# Polarisation-field error in photoemission band offsets

A model stack of 2 nm InN on GaN has a uniform field in the InN. The task is to find the valence-band offset at the interface from core-level spectra taken at normal emission.

## Conventions and data

Electron energies increase upwards, and $e>0$ is the elementary charge. Depth $z$ runs from the surface, $z=0$, to the interface, $z=t$. The field $F$ is positive when it points from the interface to the surface. The GaN bands are taken as flat over the probed depth.

Let $E_A(z)$ be the energy of an InN core level and $E_B$ that of a GaN core level. The valence-band edge lies $\delta_A$ above the core level in InN and $\delta_B$ above it in GaN, with both separations independent of depth. The offset is the InN valence-band edge minus the GaN edge, both at the interface:

$$\Delta E_v=\delta_A-\delta_B+E_A(t)-E_B .$$

The spectrum supplies the InN centroid $\bar E_A$, which is the intensity-weighted mean energy of the line, and hence $S=\bar E_A-E_B$.

All numerical inputs except the thickness are assumed, so the results belong to the model:

| Quantity | Assumed value |
|---|---|
| $\delta_A$ | 16.4 eV |
| $\delta_B$ | 17.5 eV |
| $S$ | 1.9 eV |
| Field $F$ | 0.2 V/nm |
| Attenuation length $L$ of the InN photoelectrons | 1.2 nm |

## Wrong attempt

**This attempt is wrong.** It takes the centroid as the core-level energy at the interface:

$$E_A(t)=\bar E_A .$$

The offset then becomes

$$\Delta E_v^{\text{wrong}}=\delta_A-\delta_B+S,$$

which gives 0.800 eV.

## The symptom

Change the photon energy so that the attenuation length becomes an assumed 3 nm, and leave the stack and its field unchanged. A simulated spectrum, computed by averaging the local core-level energy over depth, now has $S$ = 1.869 eV. The same procedure gives an offset of 0.769 eV.

The two answers differ by 0.031 eV. Yet $\Delta E_v$ is defined by energies at the interface, and those have not changed. The procedure has let the sampling depth enter the offset.

## The faulty line

The fault is $E_A(t)=\bar E_A$. The electrostatic potential falls along the field, so the energy of an electron rises along it. For a field pointing to the surface,

$$E_A(z)=E_A(t)+eF(t-z).$$

Every InN slice above the interface therefore contributes at a higher energy than the interface slice. The centroid averages over all of them.

## Mended derivation

Take uniform composition and excitation throughout the InN, and exponential attenuation. A slice at depth $z$ then contributes with weight $e^{-z/L}$. Let each slice have the same line shape, centred on its local core-level energy. The centroid of the sum is the weighted mean of the local energies:

$$\bar E_A=E_A(t)+eFD,\qquad D=t-\bar z,\qquad
\bar z=\frac{\int_0^t z\,e^{-z/L}\,dz}{\int_0^t e^{-z/L}\,dz}.$$

The two integrals are

$$\int_0^t e^{-z/L}\,dz=L\left(1-e^{-t/L}\right),$$

$$\int_0^t z\,e^{-z/L}\,dz=L^2\left(1-e^{-t/L}\right)-Lt\,e^{-t/L}.$$

Their ratio gives

$$\bar z=L-\frac{t}{e^{t/L}-1},$$

and therefore

$$\boxed{D=t-L+\frac{t}{e^{t/L}-1}}$$

The corrected offset is

$$\Delta E_v=\delta_A-\delta_B+S-eFD .$$

If the field points to the interface, $F$ is negative and the correction changes sign.

**Thin layer, $t\ll L$.** Expanding the exponential gives $t/(e^{t/L}-1)\approx L-t/2$, so $D\to t/2$.

**Thick layer, $t\gg L$.** The last term in $D$ vanishes, so $D\to t-L$.

## Size of the error

For the 2 nm layer, $D$ = 1.27 nm. The centroid lies above the interface value by

$$\bar E_A-E_A(t)=eFD,$$

which is 0.253 eV. The corrected offset is 0.547 eV, so the wrong attempt overstates it by 46%.

The second spectrum has $D$ = 1.11 nm. Its corrected offset is 0.547 eV, in agreement with the first. The symptom has gone.

Neither limiting form suffices for this layer. Replacing $D$ by $t/2$ leaves an error of 0.053 eV, and replacing it by $t-L$ leaves 0.093 eV.

The InN thickness $t$ is varied in the plot of the centroid error $eFD$ and its two limiting forms, with $F$ = 0.2 V/nm and $L$ = 1.2 nm held fixed. The full result starts along the thin-layer line and approaches the thick-layer line as $t$ grows. At the marked thickness of 2 nm it lies visibly above both.

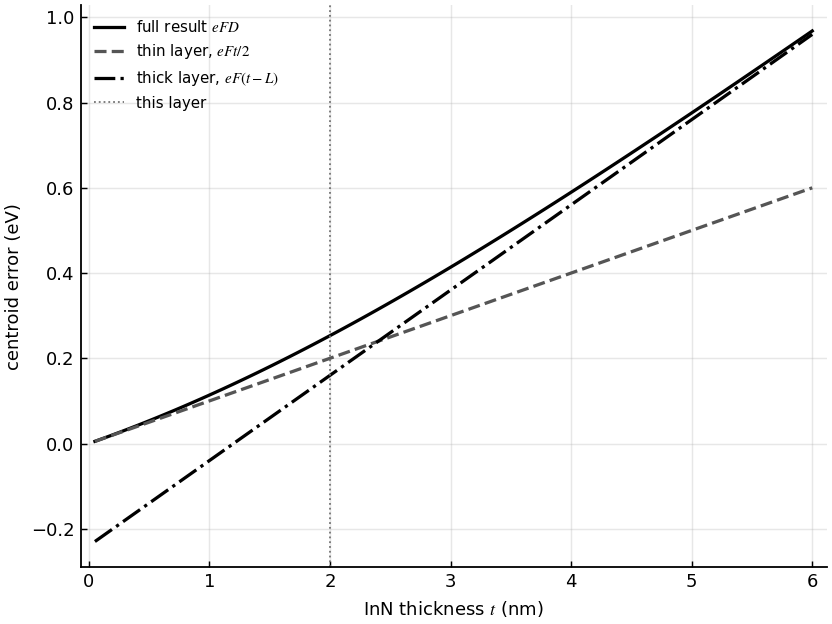

## Finding the field from the symptom

If $F$ is unknown, the two spectra determine it. Label them 1 and 2. Since $E_A(t)-E_B$ is common to both, subtraction gives

$$F=\frac{S_1-S_2}{e(D_1-D_2)} .$$

The two simulated spectra return 0.200 V/nm, the field assumed at the start. With known attenuation lengths, the disagreement that exposed the mistake thus supplies the field needed to correct it.